## Scaling of an equimolar volatilisation equilibrium

Let R(g) consume a pure solid to form P(g), as in

$$\mathrm{Ge(s)+Cl_2(g)\rightleftharpoons GeCl_2(g)} .$$

The closed system is held at constant temperature $T$ and pressure $p$. It starts with $n$ moles of pure R and more than $n$ moles of solid. The gas is ideal, the solid keeps its standard chemical potential, and no other reaction occurs.

### Minimum and dimensionless form

At converted fraction $x$, the gas holds $n(1-x)$ moles of R and $nx$ moles of P. The total amount of gas is constant, so the terms in $\ln p$ cancel:

$$\frac{G(x)-G(0)}{nRT}=-x\ln K+x\ln x+(1-x)\ln(1-x),\qquad K=e^{-\Delta G^\circ/RT}.$$

The slope is $\ln\{x/[(1-x)K]\}$ and the curvature $1/[x(1-x)]$ is positive. The unique minimum and the fall $D=G(0)-G_{\min}$ are therefore

$$x_*=\frac{K}{1+K},\qquad D=nRT\ln(1+K).$$

Take $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ with constant $\Delta H^\circ$ and $\Delta S^\circ$, and define $\eta=\Delta H^\circ/RT$ and $\sigma=\Delta S^\circ/R$. Then $y=D/nRT$ depends on the single combination $\lambda=\ln K=\sigma-\eta$. The fall $D$ is linear in $n$, $x_*$ is independent of $n$, and both are independent of $p$.

### Limits in $K$

| Regime | Conversion | Free-energy fall |
|---|---|---|
| $K\ll1$ | $x_*\simeq K-K^2$ | $y\simeq K-K^2/2$ |
| $\lvert\lambda\rvert\ll1$ | $x_*\simeq 1/2+\lambda/4$ | $y\simeq\ln2+\lambda/2+\lambda^2/8$ |
| $K\gg1$ | $1-x_*\simeq1/K-1/K^2$ | $y\simeq\ln K+1/K$ |

The last row uses $\ln(1+K)=\ln K+\ln(1+1/K)$. The crossover is at $\Delta G^\circ=0$. Conversion rises from $1/10$ to $9/10$ as $\Delta G^\circ$ falls by $2RT\ln9$, which is 32.9 kJ/mol at 900 K. For $\Delta G^\circ>0$, $K$ is still positive, so some solid is etched.

The conversion falls smoothly from nearly 1 to nearly 0 as $\Delta G^\circ$ increases, and the crossover is narrower at the lower temperature. The curves show $x_*$ against $\Delta G^\circ$ at fixed temperatures of 900 K and 300 K, with horizontal lines at conversions of 1/10 and 9/10. Both curves pass through $x_*=1/2$ at $\Delta G^\circ=0$.

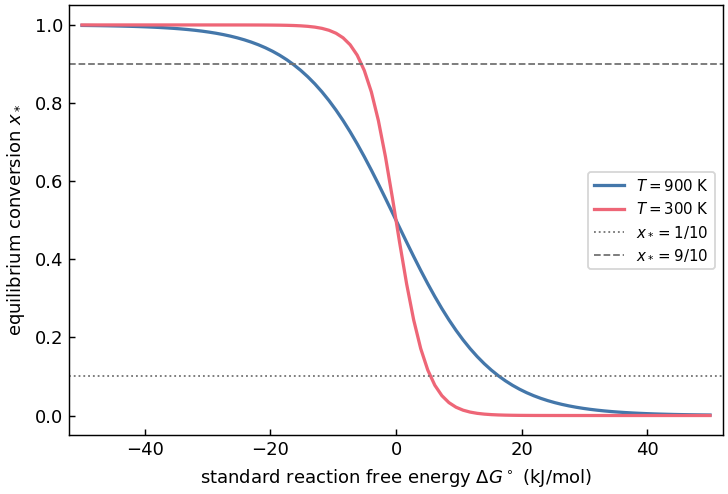

### Limits in temperature, enthalpy and entropy

Since $dy/d\lambda=x_*$ and $dx_*/d\lambda=x_*(1-x_*)$, small $\eta$ (high $T$ or small $|\Delta H^\circ|$) gives

$$x_*\simeq x_0-x_0(1-x_0)\eta,\quad y\simeq\ln(1+e^\sigma)-x_0\eta,\quad x_0=\frac{e^\sigma}{1+e^\sigma}.$$

Small $\sigma$ instead adds $\sigma x_1(1-x_1)$ to $x_*$ and $\sigma x_1$ to $y$, evaluated about $x_1=1/(1+e^\eta)$.

As $T\to0$, $\Delta H^\circ>0$ gives $x_*\simeq e^{\sigma-\eta}$, whereas $\Delta H^\circ<0$ gives $1-x_*\simeq e^{\eta-\sigma}$. The scale separating large from small $|\eta|$ is $T_H=|\Delta H^\circ|/R$. If $\Delta H^\circ$ and $\Delta S^\circ$ have the same sign, $K=1$ at $T=\Delta H^\circ/\Delta S^\circ$.

### Germanium model at 900 K

Assume $\Delta H^\circ=$ −170 kJ/mol and $\Delta S^\circ=$ 40 J/(mol K), with 0.001 mol of initial Cl₂. These signs make $K>1$ at every positive temperature in the model. The scale $T_H$ is 2.04 × 10⁴ K, a formal value because the solid is present by premise.

For comparison, a hypothetical uphill reaction has an assumed $\Delta G^\circ=$ 20 kJ/mol at the same $T$ and $n$.

| Quantity | Germanium model | Uphill model |
|---|---:|---:|
| $\Delta G^\circ$ (kJ/mol) | −206 | 20 |
| $K$ | 9.03 × 10¹¹ | 0.0691 |
| $x_*$ | $1-$ 1.11 × 10⁻¹² | 0.0646 |
| $D$ (J) | 206 | 0.500 |

The germanium model is in the large-$K$ regime: the $1/K$ term adds 8.29 × 10⁻¹² J to $-n\Delta G^\circ$. For the uphill model, $K-K^2$ gives a conversion of 0.0643.